\section*{Interface-trap loss peak with non-uniform band bending}

\textbf{Question.} An unannealed deposited oxide on n-type silicon is modelled at 300 K and 100 kHz. The interface carries a uniform trap continuum with an assumed density $D_{it}$ of 10¹² per cm$^2$ and eV. The band bending varies over the area with an assumed standard deviation $s_\psi$ of 15 mV.

(a) Derive the loss $G/\omega$ for a single response time and locate its peak.\\
(b) Identify where uniform band bending enters.\\
(c) Derive the first correction to the peak when this assumption is dropped.\\
(d) Evaluate the correction for the model interface.

\textbf{Conventions.} $G$ is the real part of the trap admittance per area, referred to the alternating band bending $\delta\psi$, with time factor $e^{j\omega t}$. A positive $\delta\psi$ raises the surface electron density $n_s$. $D_{it}$ counts traps per area and energy, so $q^2D_{it}$ is a capacitance per area.

\subsection*{Solution (a) [6 marks]}

Premises: the traps exchange electrons with the conduction band alone, the electrons are non-degenerate, and the capture coefficient $c$ is the same for all traps. Let $f$ be the equilibrium occupancy of a trap, $y$ its momentary occupancy, $\tau=1/(c\,n_s)$ and $u=q\,\delta\psi/k_BT$. Detailed balance fixes the emission rate, so that
\begin{equation}
\frac{dy}{dt}=\frac{1}{\tau}\left[(1-y)e^{u}-y\,\frac{1-f}{f}\right].
\end{equation}
Linearising about $y=f$, $u=0$ gives
\begin{equation}
j\omega\,\delta y=\frac{1-f}{\tau}\,u-\frac{\delta y}{\tau f},
\qquad
\delta y=\frac{f(1-f)\,u}{1+j\omega\tau f}.
\end{equation}
The admittance is $j\omega qD_{it}\int(\delta y/\delta\psi)\,dE$. For Fermi occupancy, $f(1-f)\,dE/k_BT=-df$. Let the continuum extend far enough on both sides of the Fermi level for $f$ to be taken from 1 to 0. Then
\begin{equation}
Y=j\omega q^2D_{it}\int_0^1\frac{df}{1+j\omega\tau f}
=\frac{q^2D_{it}}{\tau}\ln(1+j\omega\tau).
\end{equation}
With $x=\omega\tau$, the real part gives
\begin{equation}
\frac{G}{\omega}=q^2D_{it}\,g(x),\qquad
g(x)=\frac{\ln(1+x^2)}{2x}.
\end{equation}

Write $\theta=x\,d/dx$, the derivative with respect to $\ln x$. Then
\begin{equation}
\theta g=-g+\frac{x}{1+x^2},
\end{equation}
and the peak $x_p$ satisfies
\begin{equation}
\ln(1+x_p^2)=\frac{2x_p^2}{1+x_p^2},\qquad
g_p=g(x_p)=\frac{x_p}{1+x_p^2}.
\end{equation}
The difference $2z/(1+z)-\ln(1+z)$, with $z=x^2$, starts at zero, rises up to $z=1$ and then falls without bound. It therefore has one positive root, and this root has $x_p>1$. Numerically, $x_p=$ 1.98 and $g_p=$ 0.402.

\subsection*{Solution (b) [3 marks]}

The integral over $f$ sums traps of different energy at one place on the interface. Using its result for the whole area requires one $\tau$ everywhere. Since $\tau=1/(c\,n_s)$ and $n_s$ depends exponentially on the band bending $\psi$, this is the assumption of uniform $\psi$.

Now divide the area into patches, each with its own static $\psi$ but with the same $\delta\psi$. Let
\begin{equation}
v=\frac{q(\psi-\bar\psi)}{k_BT},\qquad
\langle v\rangle=0,\qquad
\langle v^2\rangle=\sigma^2=\left(\frac{q s_\psi}{k_BT}\right)^2 .
\end{equation}
A patch has $\tau=\tau_0e^{-v}$, where $\tau_0$ belongs to the mean band bending $\bar\psi$. The static shift also moves the trap levels relative to the Fermi level. Because $D_{it}$ is uniform in energy, $f$ still runs from 1 to 0 in every patch, and $\tau$ is all that changes.

\subsection*{Solution (c) [7 marks]}

The patches conduct in parallel, so the loss is an area average. From here on $x=\omega\tau_0$:
\begin{equation}
\frac{G}{\omega}=q^2D_{it}\,\langle g(xe^{-v})\rangle .
\end{equation}
Expand in $v$, which shifts $\ln x$. The linear term vanishes on averaging, and to order $\sigma^2$
\begin{equation}
\langle g\rangle=g+\frac{\sigma^2}{2}\,\theta^2g,\qquad
\theta^2g=g-\frac{2x^3}{(1+x^2)^2}.
\end{equation}
For Gaussian $v$ the next term is of order $\sigma^4$.

At $x_p$, inserting $g_p=x_p/(1+x_p^2)$ gives
\begin{equation}
\theta^2g\big|_{x_p}=-g_p\,\frac{x_p^2-1}{x_p^2+1}.
\end{equation}
The peak also moves by an amount of order $\sigma^2$. Since $\theta g=0$ at $x_p$, this movement changes the height only at order $\sigma^4$. The corrected peak is therefore
\begin{equation}
\boxed{\left(\frac{G}{\omega}\right)_{\max}
=q^2D_{it}\,g_p\left(1-A\sigma^2\right),\qquad
A=\frac{x_p^2-1}{2(x_p^2+1)}}
\end{equation}
with $A=$ 0.297. Because $x_p>1$, the correction lowers the peak.

For the position, differentiate once more:
\begin{equation}
\theta^3g=\theta g-\frac{2x^3(3-x^2)}{(1+x^2)^3}.
\end{equation}
Setting $\theta\langle g\rangle=0$ to order $\sigma^2$ gives
\begin{equation}
\delta\ln x=-\frac{\sigma^2}{2}\,
\frac{\theta^3g}{\theta^2g}\bigg|_{x_p}=B\sigma^2,\qquad
B=\frac{x_p^2(x_p^2-3)}{(x_p^2+1)(x_p^2-1)}.
\end{equation}
Here $B=$ 0.251. It is positive because $x_p^2>3$, so the peak moves to larger $\omega\tau_0$.

\subsection*{Solution (d) [4 marks]}

The assumed spread gives $\sigma=$ 0.580. The results for the model interface are:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Uniform $\psi$ & First correction included\\
\hline
Peak $G/\omega$ (nF/cm$^2$) & 64.5 & 58.0\\
Peak position $\omega\tau_0$ & 1.98 & 2.15\\
$\tau_0$ at the peak ($\mu$s) & 3.15 & 3.42\\
\hline
\end{tabular}
\end{center}

The first correction lowers the peak by 9.99 \%. This percentage depends on $s_\psi$ and temperature, but not on $D_{it}$ or frequency. The frequency sets the response time at which the peak occurs.

As a check on the expansion, take $v$ to be Gaussian and average $g(xe^{-v})$ numerically at the corrected position. The result lies 8.29 \% below $g_p$. The difference from the first-order percentage comes from the higher terms in $\sigma$.

How far does the first correction hold as the band bending becomes less uniform? The plot shows the lowering of the peak relative to $g_p$ against $s_\psi$ at 300 K, once from the first correction and once from the numerical Gaussian average, taken at the corrected position for each $s_\psi$. The two curves merge at small spread, while at larger spread the first correction increasingly overestimates the lowering.

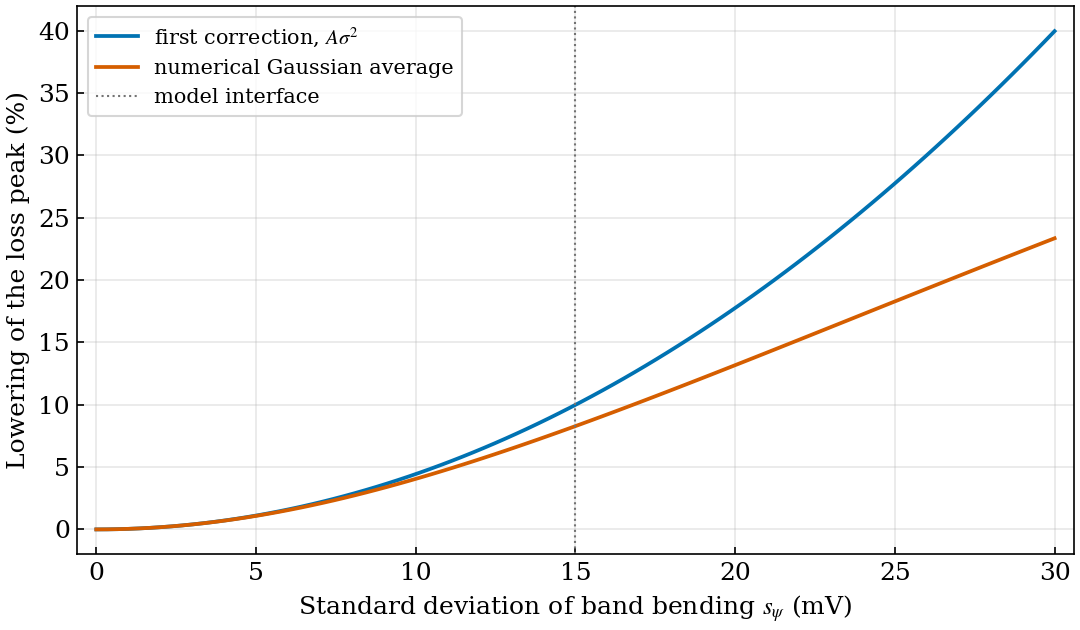

If the corrected peak is interpreted with the uniform-$\psi$ formula, the inferred trap density is 0.900 times the density in the model. Dividing the inferred density by $1-A\sigma^2$ restores $D_{it}$ to this order.